**Student:** I want to count the determinants of a full configuration interaction (full CI) expansion and sort them by excitation level. What do I have to assume?

**Lecturer:** Four things. First, there are $n$ orthonormal spatial orbitals, each combined with the spin function $\alpha$ or $\beta$ to give $2n$ orthonormal spin orbitals. Second, there are $N$ electrons, and the full CI space consists of all antisymmetric $N$-electron functions built from these spin orbitals. Third, the Hamiltonian contains no spin operators. Fourth, excitation levels are measured from one reference determinant built from the same spin orbitals.

As a convention, $\binom{p}{k}=0$ when $k<0$ or $k>p$, and a sum written without limits runs over all integers.

**Student:** Each electron can go into any of $2n$ spin orbitals. Why isn't the count $(2n)^N$?

**Lecturer:** That counts products before antisymmetrisation. Antisymmetrising a product gives a Slater determinant, which vanishes if a spin orbital occurs twice and changes sign if two spin orbitals are exchanged. The space is therefore spanned by one determinant for each set of $N$ distinct spin orbitals, written in a fixed order.

These determinants are also independent. The overlap of two normalised determinants is the determinant of the matrix of overlaps between their spin orbitals. For equal sets that is the unit matrix, and for different sets it has a row of zeros. So we have an orthonormal basis with $\binom{2n}{N}$ members.

**Student:** Then we have the count already. Why split it by spin?

**Lecturer:** Because the Hamiltonian matrix splits that way. A determinant $\Phi$ with $N_\alpha$ electrons of spin $\alpha$ and $N_\beta$ of spin $\beta$ is an eigenfunction of $\hat S_z$ with eigenvalue $\hbar M$, where $M=(N_\alpha-N_\beta)/2$. By the third premise $\hat H$ commutes with $\hat S_z$. For a second determinant $\Phi'$ with quantum number $M'$,

$$
0=\langle\Phi'|[\hat H,\hat S_z]|\Phi\rangle=\hbar(M-M')\,\langle\Phi'|\hat H|\Phi\rangle .
$$

Determinants with different $M$ are thus uncoupled, and each block of fixed $M$ can be diagonalised separately. Within a block, $N_\alpha=N/2+M$ and $N_\beta=N/2-M$ are fixed integers between $0$ and $n$.

Call the set of orbitals holding the $\alpha$ electrons an $\alpha$ string, and define a $\beta$ string likewise. A determinant is one string of each kind. The two choices are independent, since a spatial orbital can hold one electron of each spin. The block therefore has the dimension

$$
D=\binom{n}{N_\alpha}\binom{n}{N_\beta}. \tag{1}
$$

**Student:** I distrust the idea of an excitation level. I can reach the same determinant by moving one electron directly or by moving several in succession.

**Lecturer:** That is why we define the level through sets. Choose the reference determinant inside the block. Call its spin orbitals occupied and all the others virtual. In any other determinant, an occupied spin orbital that is missing is a hole, and a virtual one that is present is a particle. The excitation level $m$ is the number of holes. Once the reference is chosen, every determinant has one value of $m$.

Take the $\alpha$ string first. Its length is fixed, so $k$ holes must be accompanied by $k$ particles. We choose the holes among $N_\alpha$ occupied orbitals and the particles among $n-N_\alpha$ virtual ones, and these two choices specify the string. The same argument applies to a $\beta$ string with $l$ holes. The numbers of such strings are

$$
a_k=\binom{N_\alpha}{k}\binom{n-N_\alpha}{k},\qquad
b_l=\binom{N_\beta}{l}\binom{n-N_\beta}{l}. \tag{2}
$$

**Student:** You have lost a factor $k!$ for deciding which electron goes to which virtual orbital. You have also ignored moves from an $\alpha$ orbital to a $\beta$ orbital.

**Lecturer:** All $k!$ assignments produce the same set of spin orbitals, hence the same determinant up to sign, and it must be counted once. A single move from $\alpha$ to $\beta$ lowers $M$ by one and leaves the block. If you compensate by moving another electron from an occupied $\beta$ orbital to a virtual $\alpha$ orbital, you get one hole and one particle of each spin. That determinant is already counted under $k=l=1$.

A determinant of level $m$ has $k$ holes in its $\alpha$ string and $m-k$ in its $\beta$ string. Different values of $k$ give disjoint sets of determinants, so their numbers add:

$$
D_m=\sum_k a_k\,b_{m-k}
=\sum_k\binom{N_\alpha}{k}\binom{n-N_\alpha}{k}\binom{N_\beta}{m-k}\binom{n-N_\beta}{m-k}. \tag{3}
$$

A string cannot have more holes than it has electrons, or more particles than there are virtual orbitals. The levels therefore run from zero to

$$
m_{\max}=\min(N_\alpha,\,n-N_\alpha)+\min(N_\beta,\,n-N_\beta). \tag{4}
$$

**Student:** Equation (3) looks nothing like equation (1). Show me that the levels add up to the total.

**Lecturer:** Expand both sides of $(1+x)^p(1+x)^q=(1+x)^{p+q}$ by the binomial theorem, for non-negative integers $p$ and $q$. Comparing the coefficients of $x^r$ gives the Vandermonde identity,

$$
\sum_k\binom{p}{k}\binom{q}{r-k}=\binom{p+q}{r}. \tag{5}
$$

Now use $\binom{N_\alpha}{k}=\binom{N_\alpha}{N_\alpha-k}$ in equation (2), and apply equation (5) with $p=n-N_\alpha$ and $q=r=N_\alpha$:

$$
\sum_k a_k=\sum_k\binom{n-N_\alpha}{k}\binom{N_\alpha}{N_\alpha-k}=\binom{n}{N_\alpha}.
$$

In the same way, $\sum_l b_l=\binom{n}{N_\beta}$. Finally, sum equation (3) over $m$ and replace $m$ by the index $l=m-k$. The number of nonzero terms is finite, so the double sum can be reordered, and it factorises:

$$
\sum_{m=0}^{m_{\max}}D_m=\Big(\sum_k a_k\Big)\Big(\sum_l b_l\Big)=\binom{n}{N_\alpha}\binom{n}{N_\beta}=D. \tag{6}
$$

**Student:** The total agrees, but I cannot see from a sum of four binomials how fast one level grows with the size of the system.

**Lecturer:** Specialise to a closed-shell reference with $O$ doubly occupied spatial orbitals and $V=n-O$ virtual spatial orbitals, both numbers at least one. Then $N_\alpha=N_\beta=O$ and $a_k=b_k=\binom{O}{k}\binom{V}{k}$. Equation (3) gives

$$
D_0=1,\qquad D_1=2OV,\qquad D_2=\tfrac12\,O(O-1)\,V(V-1)+O^2V^2 .
$$

In $D_2$ the first term counts the doubles with two holes of the same spin, and the second those with one hole of each spin.

For a general level, write

$$
\binom{O}{k}=\frac{O^k}{k!}\prod_{j=0}^{k-1}\Big(1-\frac{j}{O}\Big).
$$

For $k\le O$ the product lies between zero and one, and for $k>O$ it vanishes. At fixed $k$ it tends to one as $O\to\infty$. The same holds with $V$ in place of $O$. Replacing each such product by one in equation (3) therefore gives an upper bound $B_m$, in which every term carries the same power $O^mV^m$:

$$
D_m\le B_m=O^mV^m\sum_{k=0}^{m}\frac{1}{[k!\,(m-k)!]^2}
=\frac{O^mV^m}{(m!)^2}\sum_{k=0}^{m}\binom{m}{k}^2 .
$$

Equation (5) with $p=q=r=m$ turns the last sum into $\binom{2m}{m}$. At fixed $m$ there are $m+1$ terms, and the ratio of each to its bound tends to one. Hence

$$
B_m=\frac{1}{(m!)^2}\binom{2m}{m}\,O^mV^m,\qquad
\frac{D_m}{B_m}\to1\quad\text{as } O,V\to\infty \text{ at fixed } m. \tag{7}
$$

That is the sense in which level $m$ grows as $O^mV^m$.

**Student:** Then the highest level must be the largest, since each step up brings another factor $OV$.

**Lecturer:** That does not follow. The limit in equation (7) holds $m$ fixed while the orbital space grows. You are asking about varying $m$ in a fixed orbital space, and for that we return to equation (3).

Take half filling, $O=V$. Equation (4) gives $m_{\max}=2O$, and the string counts become

$$
a_k=b_k=\binom{O}{k}^2=a_{O-k}.
$$

The highest level contains $a_O^2=1$ determinant, the one with every virtual spin orbital filled. More generally, replacing the summation index $k$ by $O-k$ gives

$$
D_{2O-m}=\sum_k a_k\,a_{2O-m-k}=\sum_k a_{O-k}\,a_{O-(m-k)}=\sum_k a_k\,a_{m-k}=D_m. \tag{8}
$$

The counts are symmetric about $m=O$.

**Student:** Symmetry does not put a maximum in the middle. There could be a dip between two peaks.

**Lecturer:** We need one more step to exclude that. Put $s=O-m$. The symmetry of the string counts gives $a_{m-k}=a_{k+s}$, so

$$
D_m=\sum_k a_k\,a_{k+s},\qquad D_O=\sum_k a_k^2=\sum_k\binom{O}{k}^4. \tag{9}
$$

Shifting the index leaves a sum over all integers unchanged, so $\sum_k a_{k+s}^2=D_O$ as well. Expanding the square then shows that

$$
D_O-D_m=\frac12\sum_k\,(a_k-a_{k+s})^2. \tag{10}
$$

No term on the right is negative. If $s>0$, the term with $k=O$ is $(1-0)^2=1$. If $s<0$, the term with $k=0$ is also $1$. Thus $D_O>D_m$ for every $m\ne O$. For a closed-shell reference at half filling, the level $m=O=N/2$ carries more determinants than any other.

**Student:** Let me see it for a linear H₁₀ chain in a minimal basis. Don't you need the spacing between the atoms?

**Lecturer:** Equations (1) and (3) depend on $n$, $N_\alpha$ and $N_\beta$, so the spacing does not enter as long as the basis functions are linearly independent. Take one $1s$ function per atom and orthonormalise them to obtain 10 spatial orbitals. The neutral chain has 10 electrons, and for $M=0$ there are 5 of each spin. With a closed-shell reference, $O=V=5$, which is half filling.

There are 252 strings of each spin. By equation (2), those with $k=0,1,\dots,5$ holes number 1, 25, 100, 100, 25 and 1. Equation (1) gives 63504 determinants in the block, and equation (3) distributes them as follows.

| Level $m$ | Determinants $D_m$ | Share of $D$ (%) |
|---:|---:|---:|
| 0 | 1 | 0.00157 |
| 1 | 50 | 0.0787 |
| 2 | 825 | 1.30 |
| 3 | 5200 | 8.19 |
| 4 | 15050 | 23.7 |
| 5 | 21252 | 33.5 |
| 6 | 15050 | 23.7 |
| 7 | 5200 | 8.19 |
| 8 | 825 | 1.30 |
| 9 | 50 | 0.0787 |
| 10 | 1 | 0.00157 |

The counts add up to 63504, as equation (6) requires, and they have the symmetry of equation (8). The bound $B_m$ of equation (7) is 1.14 times the count at $m=2$ and 8.04 times the count at $m=5$.

How far up the levels does the bound follow the counts? The plot shows $D_m$ for $O=V=5$ on a logarithmic scale, with a smooth curve drawn through the values of $B_m$. The two agree exactly at $m=0$ and $m=1$ and then separate: the counts peak at $m=O$ and fall back symmetrically to one at $m=10$, where the bound is 1.3 × 10⁶.

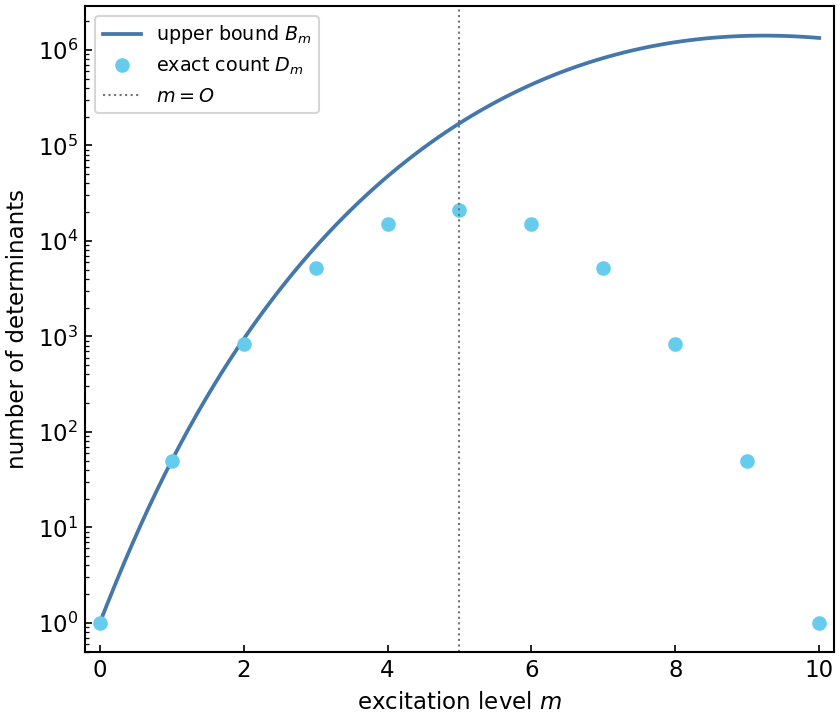

The reference, singles and doubles together make up 876 determinants, or 1.38 % of the block. The level carrying the most determinants is $m=5$, as equation (10) demands: the fivefold excitations number 21252, or 33.5 % of the $M=0$ full CI space.